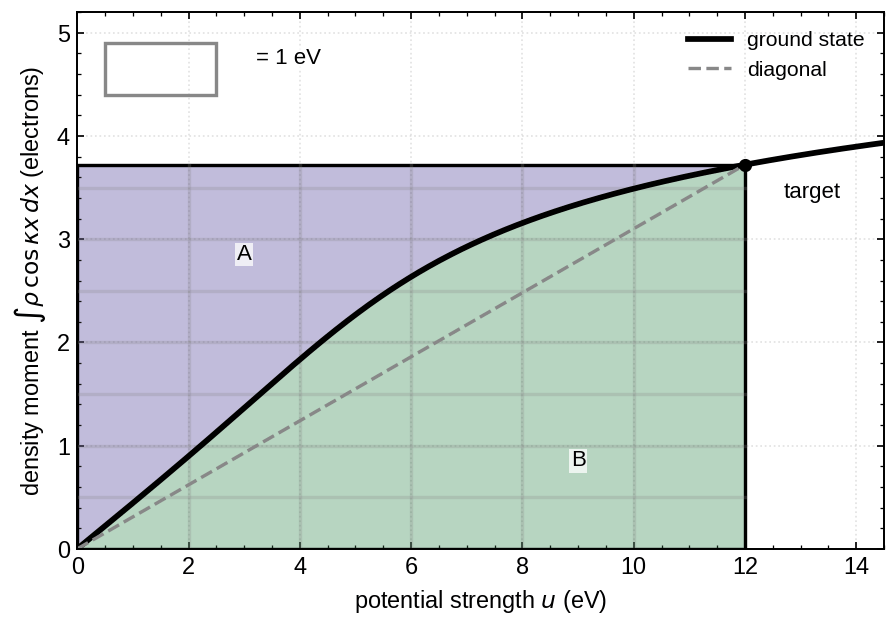

Here are six non-interacting electrons on a model ring, 10 Å around, in the potential $-u\cos\kappa x$, with one wavelength per turn. The vertical axis records only their density $\rho$, through its moment $m=\int\rho\cos\kappa x\,dx$. Kinetic energy $T$ lives in the curvature of the orbitals. Yet we can read its rise from this graph.

Stand at any point on the curve. The ground state minimises $T-um$, so a small change of state there obeys $dT=u\,dm$. That is a thin horizontal slice, running from the left axis to the curve. Stack the slices up to the target and you have filled region A.

So count the violet cells. Each full one is 1 eV; join the pieces cut by the curve, and remember that the top row is less than half height. Add 6.0 eV, the kinetic energy of the uniform ring, and you have the kinetic energy at the target.

Now use the dashed diagonal. The whole rectangle, $um=12\times3.72\approx44.7$ eV, is the drop in potential energy from the uniform ring to the target. The diagonal halves it. Which side does the curve take? That tells you whether more or less than half of the drop was spent on kinetic energy.